A hydrogen-like cerium ion ($Z=58$, one electron, point nucleus) is to be treated with the Dirac equation. The large component is built from two or three functions: $r^{\gamma}e^{-\zeta r}$ times $1$, $r$ and, if needed, $r^2$, with $\gamma=0.906$ and one common exponent $\zeta$. For each choice the small component is fully optimized by Talman's method, which places every level at or above its exact value.

**Task.** Choose the smallest basis and a value of $\zeta$ that bring both 1s and 2s within 10 hartree of the exact levels.

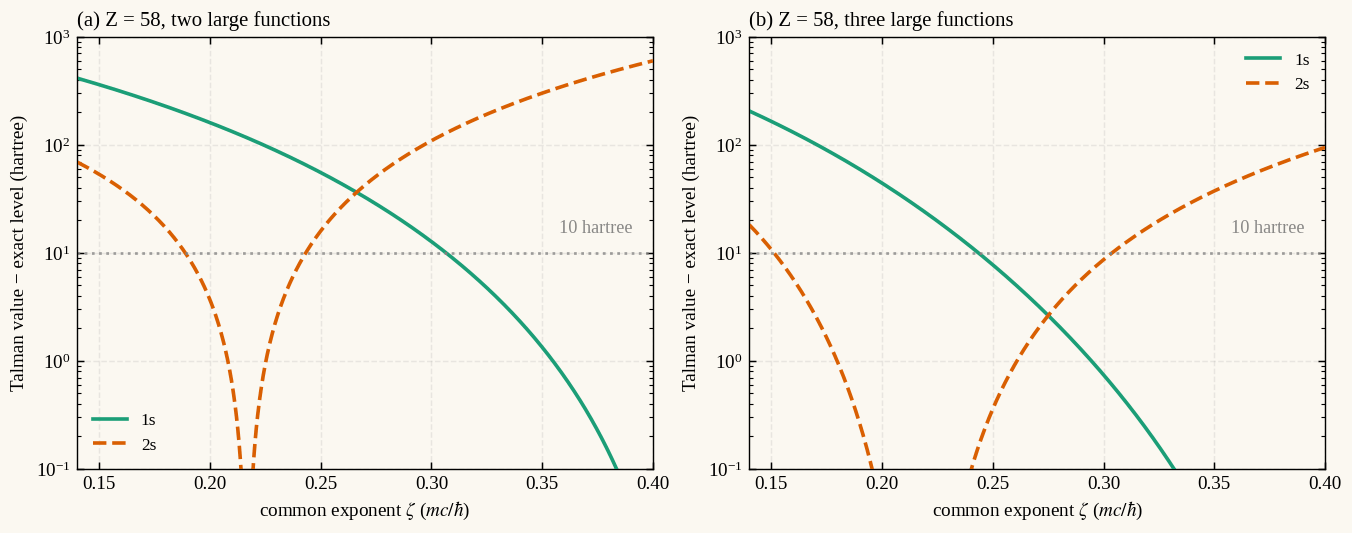

**Step 1: number of functions.** A usable $\zeta$ needs both curves below the dotted line. In (a), the 2s curve comes back up through the line near $\zeta=0.24$, but the 1s curve only gets below it near 0.31. No exponent serves both, so two functions are not enough. In (b), 1s passes below the line at about 0.24 and 2s stays below until about 0.30. Three functions leave a window.

**Step 2: exponent.** Inside the window, 1s improves to the right while 2s gets worse. The larger of the two errors is therefore smallest where the curves cross, at $\zeta\approx0.275$. The height of that crossing is the accuracy you can promise for both levels.

**Step 3: what the choice does for the spacing.** Both errors are positive, so they subtract in the 1s–2s spacing. Near the ends of the window in (b):

- $\zeta=0.25$: $0.4-8\approx-8$ hartree, spacing too small
- $\zeta=0.30$: $9-0.7\approx+8$ hartree, spacing too large

At the crossing the spacing error is zero.

**Answer.** Three functions, $\zeta\approx0.275\,mc/\hbar$.

**Check.** The curves in (a) cross too, so two functions can also give the exact spacing. Read the height of that crossing: both levels are wrong by that amount. A correct spacing alone does not certify a basis.